# Casimir boundary limit of a diffuse circular wire

**Result.** Let a long circular wire of diameter $D$ have a diffusely scattering wall and no internal phonon scattering. For an isotropic Debye solid with sound speed $v$ and heat capacity per volume $C$, the thermal conductivity is

$$k=\tfrac13\,C\,v\,D ,$$

so the effective mean free path equals the diameter.

## Premises and conventions

The wire axis is $z$, and the radius is $R=D/2$.

1. **Debye solid.** Phonons are treated as rays. All three branches have the same speed $v$ in every direction. There are $g(\omega)\,d\omega$ modes per volume in the interval $d\omega$, spread evenly over the solid angle $4\pi$. With the Bose–Einstein occupation $n_0(\omega,T)$, the heat capacity per volume is
$$C=\int \hbar\omega\,g(\omega)\,\frac{\partial n_0}{\partial T}\,d\omega .$$
2. **No internal scattering.** A phonon flies straight from one wall point to the next.
3. **Diffuse wall.** At each frequency, phonons leave a wall element with the same occupation in all inward directions and all branches. The wall takes up no net heat.
4. **Small gradient, long wire.** Around the section $z=0$ the phonons leaving the wall have the occupation $n_0(\omega,T(z))$ with $T(z)=T_0+Gz$. This holds for $|z|\le L$, with $|G|L\ll T_0$. Phonons from farther away start at a temperature that differs from $T_0$ by no more than $|G||z|$, and this difference too is small against $T_0$. We keep first order in $G$ and then let $L/D\to\infty$.

The conductivity is defined by the heat flux averaged over the cross-section, $\bar q_z=-kG$. The effective mean free path $\Lambda$ is defined by $k=\frac13 Cv\Lambda$.

This definition matches a bulk solid in which every phonon carries the temperature of a point one distance $\Lambda$ back along its path. There the temperature departure is $-G\Lambda\cos\theta$, with $\theta$ the angle between the direction of flight and $z$. The flux then contains the directional average of $\cos^2\theta$, which is $1/3$.

## Step 1: trace each phonon back to the wall

Take a point $\mathbf r$ in the section $z=0$ and a direction of flight with polar angle $\theta$ and azimuth $\varphi$. Let $p(\mathbf r,\varphi)$ be the distance back to the wall, measured in the plane of the cross-section. A path of length $\ell$ has the in-plane projection $\ell\sin\theta$, hence

$$\ell=\frac{p(\mathbf r,\varphi)}{\sin\theta}.$$

The phonon left the wall at $z=-\ell\cos\theta$. Occupation is conserved along the flight, so to first order in $G$

$$n=n_0(\omega,T_0)-G\,\ell\cos\theta\,\frac{\partial n_0}{\partial T}.$$

For $G>0$, phonons moving towards $+z$ come from the colder side and carry a reduced occupation.

## Step 2: check that the linear profile satisfies the wall condition

Premise 3 demands that each wall element receive as much energy as it sends out. Consider phonons arriving at a wall point, and let $\alpha$ be the angle between their in-plane direction and the outward normal. Their velocity component along the normal is $v\sin\theta\cos\alpha$. The in-plane chord behind them has length $2R\cos\alpha$, so $\ell=2R\cos\alpha/\sin\theta$.

The first-order part of the arriving energy flux is therefore proportional to

$$\int_{-\pi/2}^{\pi/2}\!d\alpha\int_0^\pi\! d\theta\,\sin\theta\;(\sin\theta\cos\alpha)\,\frac{2R\cos\alpha}{\sin\theta}\cos\theta
=\pi R\int_0^\pi\sin\theta\cos\theta\,d\theta=0 .$$

What remains is the equilibrium flux at the local temperature, which is also what the wall element emits. The balance holds at each frequency separately. The same argument applies at every $z$ in the long-wire limit, since only the local temperature changes. The linear profile is thus consistent with a wall that takes up no heat.

## Step 3: write the local heat flux

Each mode carries energy $\hbar\omega$ at the axial velocity $v\cos\theta$. The flux at $\mathbf r$ is

$$q_z(\mathbf r)=\int d\omega\,\hbar\omega\,g(\omega)\,v\int\frac{d\Omega}{4\pi}\cos\theta\;n .$$

The equilibrium term drops out because $\cos\theta$ averages to zero over all directions. The first-order term contains the frequency integral that defines $C$:

$$q_z(\mathbf r)=-\frac{GCv}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\! d\theta\,\sin\theta\,\cos^2\theta\,\frac{p(\mathbf r,\varphi)}{\sin\theta}.$$

The factors $\sin\theta$ cancel. With $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$,

$$q_z(\mathbf r)=-\frac{GCv}{8}\int_0^{2\pi}p(\mathbf r,\varphi)\,d\varphi .\tag{1}$$

**Very long flights.** As $\theta\to0$ the flight length grows without bound, but the integrand stays finite. Flights longer than $L$ satisfy $\sin\theta<p/L\le D/L$. They occupy two angular ranges, one near $\theta=0$ and one near $\theta=\pi$, each no wider than $\arcsin(D/L)$. Since $\cos^2\theta\le1$, their share of the $\theta$ integral is at most

$$\frac{4}{\pi}\arcsin\frac{D}{L}.$$

By premise 4 their true temperature departure is no larger in magnitude than the linear one. Replacing one by the other changes the flux by at most twice this share. The change vanishes as $L/D\to\infty$, so equation (1) holds in that limit.

## Step 4: average over the circular section

Fix $\varphi$. The section is then filled by parallel chords in that direction. A chord at distance $y$ from the centre has length

$$c(y)=2\sqrt{R^2-y^2}.$$

Along the chord, $p$ runs from $0$ to $c(y)$, which contributes

$$\int_0^{c}p\,dp=\frac{c^2}{2}=2(R^2-y^2).$$

Integrating over the chords and dividing by the area gives the mean backward distance:

$$\langle p\rangle=\frac{1}{\pi R^2}\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{1}{\pi R^2}\cdot\frac{8R^3}{3}=\frac{8R}{3\pi}.$$

A circle looks the same from every azimuth, so the integral over $\varphi$ multiplies this by $2\pi$:

$$\left\langle\int_0^{2\pi}p\,d\varphi\right\rangle=\frac{16R}{3}=\frac{8D}{3}.$$

Inserting this in equation (1),

$$\bar q_z=-\frac{GCv}{8}\cdot\frac{8D}{3}=-\frac{CvD}{3}\,G .$$

Comparison with $\bar q_z=-kG$ and $k=\frac13Cv\Lambda$ yields

$$\boxed{\,k=\tfrac13CvD,\qquad \Lambda=D\,}$$

## What the length $D$ means

**It is a weighted flight length.** The derivation gives $\Lambda=3\langle\ell\cos^2\theta\rangle$, averaged over all positions and directions. The plain average of the backward flight length is different:

$$\langle\ell\rangle=\frac1{4\pi}\int_0^\pi d\theta\;\frac{16R}{3}=\frac{4R}{3}=\frac{2D}{3}.$$

The weight $\cos^2\theta$ favours directions close to the axis, where flights are longer. This raises the effective length from $2D/3$ to $D$.

**It is an average over the section.** Put $r=|\mathbf r|$ and measure $\varphi$ from the direction of $\mathbf r$. The backward point lies on the wall when $p^2-2pr\cos\varphi+r^2=R^2$, whose non-negative root is

$$p=r\cos\varphi+\sqrt{R^2-r^2\sin^2\varphi}.$$

The first term integrates to zero over a full turn. The second gives $4R\,E(r^2/R^2)$, where $E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\varphi}\,d\varphi$ is the complete elliptic integral of the second kind. Equation (1) then corresponds to a local effective length

$$\Lambda(r)=\frac{3D}{4}\,E\!\left(\frac{r^2}{R^2}\right).$$

It equals $3\pi D/8$ on the axis and $3D/4$ at the wall. The heat flux is therefore larger in the middle of the wire. Because $\int_0^1E(m)\,dm=4/3$, the area average of $\Lambda(r)$ is again $D$.

The radial position $r/R$ runs from the axis to the wall in the plot of $\Lambda(r)/D$, which is the same for every diameter. The local effective length falls slowly near the axis and steeply close to the wall. It crosses the area average $D$ at $r/R=$ 0.73.

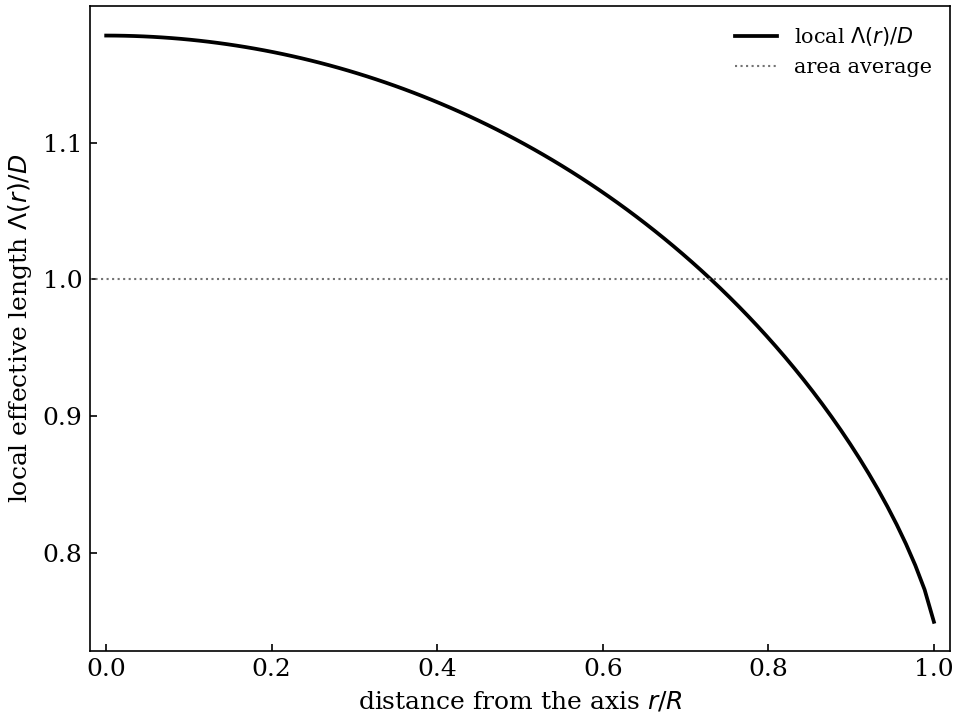

## Low-temperature form

For three branches of speed $v$, the Debye mode density is $g=3\omega^2/(2\pi^2v^3)$ up to a cutoff $\omega_D$. With $x=\hbar\omega/(k_BT)$,

$$C=\frac{3k_B}{2\pi^2}\left(\frac{k_BT}{\hbar v}\right)^3\int_0^{x_D}\frac{x^4e^x}{(e^x-1)^2}\,dx,\qquad x_D=\frac{\hbar\omega_D}{k_BT}.$$

When $x_D\to\infty$ the integral tends to $4\pi^4/15$. Then

$$C=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3,\qquad
k=\frac{2\pi^2}{15}\,\frac{k_B^4T^3}{\hbar^3v^2}\,D .\tag{2}$$

In this limit the conductivity grows as $T^3$ and is proportional to the diameter.

**Unequal branch speeds.** If branch $j$ has its own speed $v_j$, Steps 1 to 4 apply to each branch, and the fluxes add to $k=\frac D3\sum_jC_jv_j$. At low temperature $C_j$ is one third of the expression for $C$ in (2), taken at $v=v_j$. The product $C_jv_j$ is then proportional to $v_j^{-2}$. Equation (2) for $k$ remains valid if $v$ is defined by

$$\frac{3}{v^2}=\sum_{j=1}^{3}\frac1{v_j^2}.$$

## Numerical illustration: a model semiconductor nanowire

Take a model semiconductor nanowire with a diameter of 150 nm at 4 K, obeying the premises above. Its sound speed is assumed to be 3500 m/s and its atomic density is assumed to be 4.0 × 10²⁸ m⁻³. The results belong to this model.

**Cutoff.** Three modes per atom give $\omega_D=v(6\pi^2n_a)^{1/3}$, where $n_a$ is the atomic density. This yields $x_D=$ 89.1. The heat capacity with this finite cutoff agrees with the closed form in (2) to within one part in a million, so (2) may be used.

**Wavelength.** The heat capacity per frequency interval is proportional to $x^4/\sinh^2(x/2)$. Its maximum satisfies $x=4\tanh(x/2)$, which gives $x=$ 3.83. The corresponding wavelength, $2\pi\hbar v/(xk_BT)$, is 11.0 nm. This is less than a tenth of the diameter, in keeping with the ray premise.

**Conductivity.** Equation (2) gives

- heat capacity per volume: $C=$ 183 J/(m³ K)
- effective mean free path: $\Lambda=D=$ 150 nm
- thermal conductivity: $k=\frac13CvD=$ 0.0320 W/(m K)

**Heat flow.** For a temperature gradient of magnitude 1000 K/m, the wire carries $k(\pi D^2/4)|G|=$ 5.65 × 10⁻¹³ W. Over a length $L$ of 100 diameters the temperature changes by 0.0150 K, less than a hundredth of the wire temperature. If the linear profile extends this far on both sides of the section, the bound of Step 3 limits the effect of more distant phonons to 2.5 percent of the conductivity.